\section{Oxide loss and adatom removal by volatile monoxide formation}

A silicon adatom on a silicon dioxide mask can leave in two ways. It can desorb, or it can react with the oxide beneath it according to
\begin{equation}
\mathrm{Si(ad)} + \mathrm{SiO_2} \longrightarrow 2\,\mathrm{SiO(g)} .
\label{eq:reaction}
\end{equation}
Both routes lower the adatom density, and the second also consumes the mask. This appendix derives the adatom density, the thinning rate and the total oxide loss of a run.

\subsection{Premises and conventions}

\begin{enumerate}
\item The mask is planar and laterally uniform, so there is no net lateral flow of adatoms. The number of adatoms per unit area is $n(t)$.
\item $F$ is the number of silicon adatoms created per unit area and time. Precursor molecules that return to the gas without leaving a silicon adatom are not counted in $F$.
\item Each adatom desorbs with probability $1/\tau$ per unit time and reacts by Eq.~\eqref{eq:reaction} with probability $k_r$ per unit time. Both rates are independent of $n$ and of the oxide thickness.
\item Adatoms do not form clusters, and all SiO produced leaves the surface without returning.
\item The oxide has a constant volume $\Omega_{\mathrm{ox}}$ per SiO$_2$ unit and loses material through Eq.~\eqref{eq:reaction} alone. Some oxide remains throughout the process.
\end{enumerate}

The thickness is $h(t)$. The thinning rate $v=-dh/dt$ and the thickness loss $\Delta h$ are counted as positive when oxide is removed.

\subsection{Adatom balance and steady density}

In a time $dt$, unit area gains $F\,dt$ adatoms, loses $(n/\tau)\,dt$ by desorption and loses $k_r n\,dt$ by reaction. Reaction~\eqref{eq:reaction} removes one adatom per event. Hence
\begin{equation}
\frac{dn}{dt}=F-\frac{n}{\tau}-k_r n .
\label{eq:balance}
\end{equation}
Define the adatom lifetime $\tau_s$ by
\begin{equation}
\frac{1}{\tau_s}=\frac{1}{\tau}+k_r .
\label{eq:lifetime}
\end{equation}
For constant $F$, setting $dn/dt=0$ gives the steady density
\begin{equation}
n_s=F\tau_s=\frac{F}{1/\tau+k_r} .
\label{eq:steady}
\end{equation}
To see that this state is reached, subtract it from $n$. The difference obeys $d(n-n_s)/dt=-(n-n_s)/\tau_s$, so that
\begin{equation}
n(t)=n_s+\left[n(0)-n_s\right]e^{-t/\tau_s} .
\label{eq:transient}
\end{equation}
Every initial density therefore relaxes to $n_s$ with time constant $\tau_s$.

\subsection{Branching probability}

An adatom created at time zero is still present at time $t$ with probability $e^{-t/\tau_s}$. The probability that it eventually ends by reaction is
\begin{equation}
p=\int_0^\infty k_r e^{-t/\tau_s}\,dt=k_r\tau_s
=\frac{k_r}{k_r+1/\tau}=\frac{k_r\tau}{1+k_r\tau} .
\label{eq:branching}
\end{equation}
The probability of desorption is $1-p=\tau_s/\tau$.

\subsection{Thinning rate}

There are $k_r n$ reaction events per unit area and time. By Eq.~\eqref{eq:reaction}, each consumes one SiO$_2$ unit, although it releases two SiO molecules. The volume of oxide removed per unit area and time is thus
\begin{equation}
v=-\frac{dh}{dt}=\Omega_{\mathrm{ox}}k_r n .
\label{eq:thinning}
\end{equation}
Inserting Eq.~\eqref{eq:steady} gives the steady thinning rate
\begin{equation}
v_s=F\,\Omega_{\mathrm{ox}}\,\frac{k_r}{k_r+1/\tau}
=F\,\Omega_{\mathrm{ox}}\,p .
\label{eq:steadythinning}
\end{equation}
Since $0\le p<1$ for finite rates, $v_s<F\Omega_{\mathrm{ox}}$ whenever $F>0$. The supply of adatoms sets this upper bound, whatever the value of $k_r$.

The silicon count checks the stoichiometry. Desorption carries away $n_s/\tau$ silicon atoms per unit area and time, and SiO carries away $2k_r n_s$. Their sum is
\begin{equation}
\frac{n_s}{\tau}+2k_r n_s=F+k_r n_s=F(1+p) .
\label{eq:silicon}
\end{equation}
The excess $Fp$ over the supply is the silicon taken from the oxide, one atom for each SiO$_2$ unit consumed.

\subsection{Oxide loss over a complete run}

Let the supply be constant from $t=0$ to $t=t_1$, with $n(0)=0$. Equation~\eqref{eq:transient} then reads $n=n_s(1-e^{-t/\tau_s})$. Integrating Eq.~\eqref{eq:thinning} up to $t_1$ gives
\begin{equation}
\Delta h(t_1)=\Omega_{\mathrm{ox}}Fp
\left[t_1-\tau_s\left(1-e^{-t_1/\tau_s}\right)\right] .
\label{eq:runloss}
\end{equation}
The second term in the bracket arises because the adatom population must first build up.

When the supply stops, $n(t_1)=F\tau_s(1-e^{-t_1/\tau_s})$ adatoms per unit area remain. If the rates $k_r$ and $1/\tau$ are maintained until these adatoms have gone, a fraction $p$ of them reacts. The additional loss is
\begin{equation}
\Delta h_{\mathrm{tail}}=\Omega_{\mathrm{ox}}p\,n(t_1)
=\Omega_{\mathrm{ox}}Fp\,\tau_s\left(1-e^{-t_1/\tau_s}\right) .
\label{eq:tail}
\end{equation}
This cancels the build-up term in Eq.~\eqref{eq:runloss}, and the total loss is
\begin{equation}
\Delta h_{\mathrm{tot}}=\Omega_{\mathrm{ox}}F\,t_1\,
\frac{k_r}{k_r+1/\tau} .
\label{eq:totalloss}
\end{equation}
The steady rate multiplied by the supply time therefore gives the total loss under the stated premises, with the initial and final transients included.

\subsection{Adatom reduction and its cost in oxide}

Without the reaction, the steady density would be $n_0=F\tau$. With it,
\begin{equation}
\frac{n_s}{n_0}=\frac{\tau_s}{\tau}=1-p,
\qquad
v_s=F\Omega_{\mathrm{ox}}\left(1-\frac{n_s}{n_0}\right) .
\label{eq:cost}
\end{equation}
At fixed $F$ and $\tau$, the fractional reduction of the adatom density equals the fraction of the supply that consumes oxide. If the rate of pair encounters is modelled as a constant times $n^2$, the reaction reduces that rate by the factor $(1-p)^2$. Monoxide formation thus opposes the first step of nucleation at the expense of mask thickness.

The curves of adatom density and thinning rate cross at $k_r\tau=1$, where each has half its limiting value and the pair-encounter rate is down to one quarter. They are drawn against $k_r\tau$ for a varying $k_r$, with $F$, $\tau$ and $\Omega_{\mathrm{ox}}$ held fixed; the density and the encounter rate are relative to their values without reaction, and the thinning rate is relative to its upper bound $F\Omega_{\mathrm{ox}}$. Well beyond the crossing the thinning rate levels off, while the adatom density continues to fall in proportion to $1/k_r$.

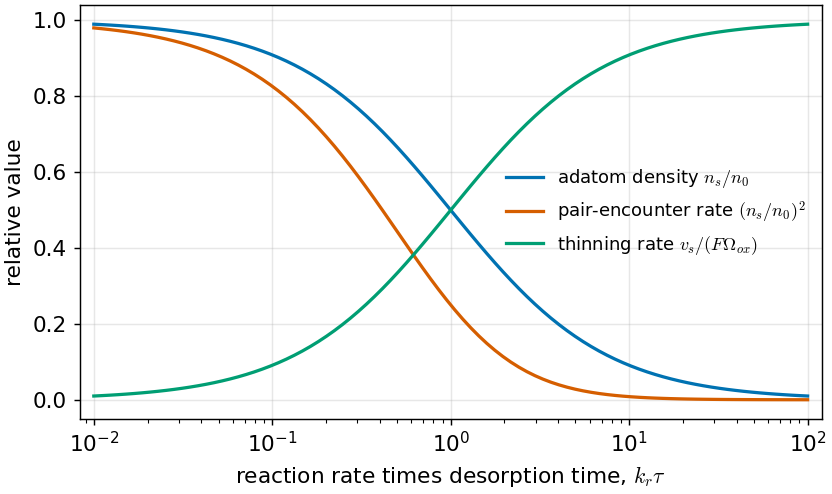

The temperature dependence follows from the competition between the two routes. Write $k_r=\nu_r e^{-E_r/k_BT}$ and $1/\tau=\nu_d e^{-E_d/k_BT}$, with constant prefactors and energies. Then
\begin{equation}
p=\left[1+\frac{\nu_d}{\nu_r}
e^{(E_r-E_d)/k_BT}\right]^{-1} .
\label{eq:arrhenius}
\end{equation}
At fixed $F$ and $\Omega_{\mathrm{ox}}$, differentiating $\ln v_s$ yields the apparent activation energy
\begin{equation}
E_{\mathrm{app}}=-\frac{d\ln v_s}{d(1/k_BT)}
=(1-p)(E_r-E_d) .
\label{eq:apparent}
\end{equation}
Heating accelerates thinning if $E_r>E_d$ and slows it if $E_r<E_d$. As $p$ approaches one, $E_{\mathrm{app}}$ approaches zero because the adatom supply then sets the rate.

\subsection{Numerical illustration}

Consider a field oxide with initial thickness 100 nm during a selective run in which silicon is supplied for 600 s. The model uses an assumed adatom creation rate $F=$ 1 nm$^{-2}$\,s$^{-1}$, an assumed desorption time $\tau=$ 1 ms and an assumed reaction rate $k_r=$ 200 s$^{-1}$. The oxide is assigned an assumed density of 22 SiO$_2$ units per nm$^3$, whose reciprocal is $\Omega_{\mathrm{ox}}=$ 0.0455 nm$^3$.

The product $k_r\tau$ is 0.200, and Eq.~\eqref{eq:branching} gives $p=$ 0.167. The adatom lifetime is $\tau_s=$ 0.833 ms. From Eq.~\eqref{eq:steady}, a square of oxide one micrometre on a side holds 833 adatoms on average in the steady state. Equation~\eqref{eq:steadythinning} gives a loss of 0.455 nm per minute.

Over the complete run, Eq.~\eqref{eq:totalloss} gives
\begin{equation}
\Delta h_{\mathrm{tot}}=F\,\Omega_{\mathrm{ox}}\,p\,t_1 ,
\label{eq:illustration}
\end{equation}
which evaluates to 4.55 nm. The remaining thickness is 95.5 nm, so the premise that oxide remains is satisfied. Even in the limit $p\to1$, the same adatom supply would remove 27.3 nm, which is less than the initial thickness. In this model the reaction lowers the pair-encounter rate to 0.694 of its value without reaction, at a cost of 4.55 percent of the field oxide.